# The arcsine in the gap width

Consider longitudinal sound travelling normal to the layers of an ideal, endless silicon–silica stack. Each layer is a quarter wavelength thick at the frequency $f_0$, so the phase gained in one layer is $a=\pi f/(2f_0)$. Let $R$ be the difference of the two acoustic impedances divided by their sum. Half the trace of the one-period transfer matrix is then

$$h=\frac{\cos 2a-R^2}{1-R^2},$$

and waves cannot propagate where $h<-1$. Setting $h=-1$ gives $\cos a=\pm R$. The dotted lines carry the gap edges from panel (a) to this simpler condition in panel (b).

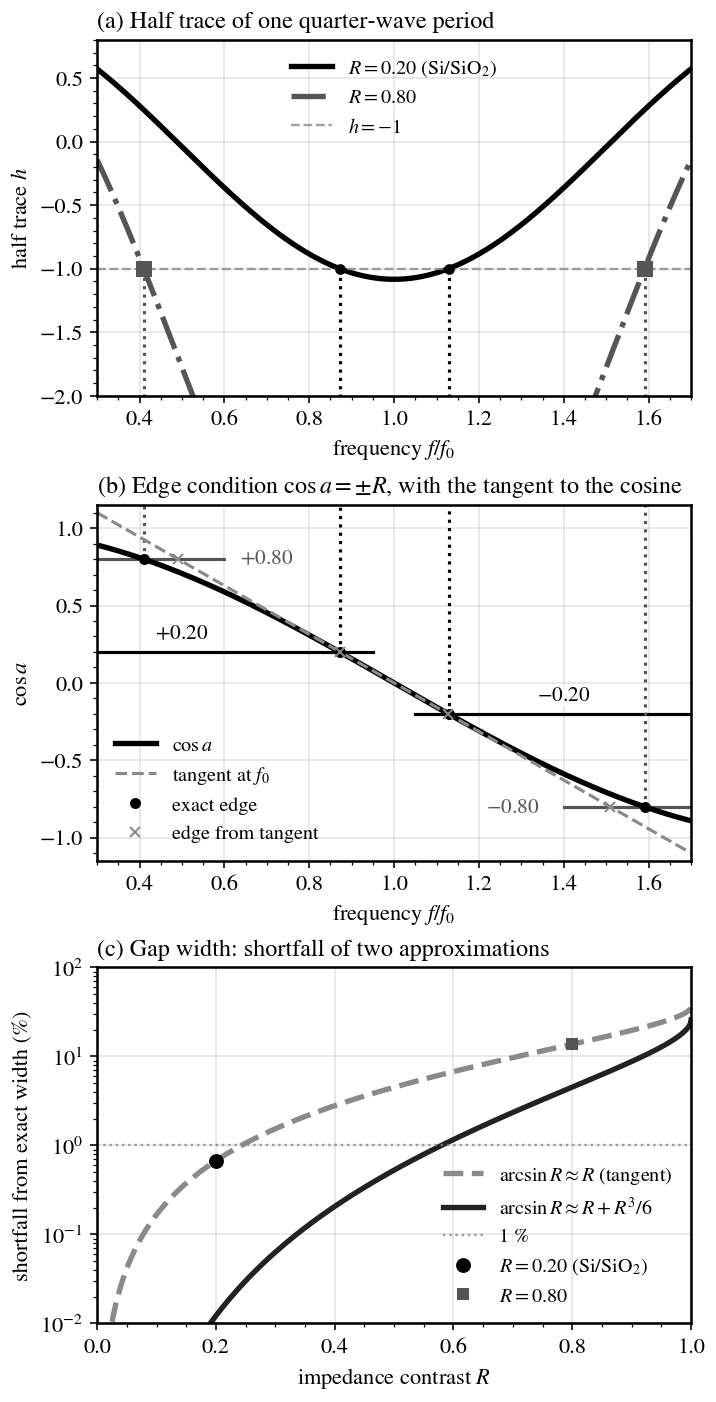

In (b), each edge is the point where the cosine meets a horizontal level. Measured as a phase, its distance from the centre is $\arcsin R$, so the full gap width is

$$\frac{\Delta f}{f_0}=\frac{4}{\pi}\arcsin R.$$

The small-contrast formula $\Delta f/f_0\approx4R/\pi$ also has a picture: it replaces the cosine by its tangent at $f_0$. Away from the centre the cosine becomes less steep, so it has to run further than the tangent to reach the same level. The crosses therefore lie inside the true edges, and the linear formula gives too narrow a gap.

For the hypothetical contrast $R=0.80$, each cross misses its dot by about $0.08$ on the frequency axis. The two misses together remove $0.16$ from the width. Divide this by the distance between the two outer dots, and you recover the height of the square in (c).

For silicon and silica, dot and cross almost coincide. The reason is that $f_0$ is an inflection point of the cosine: with no quadratic term, the curve leaves its tangent only at third order. The relative shortfall therefore begins as $R^2/6$. Fourfold contrast should raise it sixteenfold; the two markers in (c) differ by somewhat more, because the higher terms of the arcsine also widen the true gap.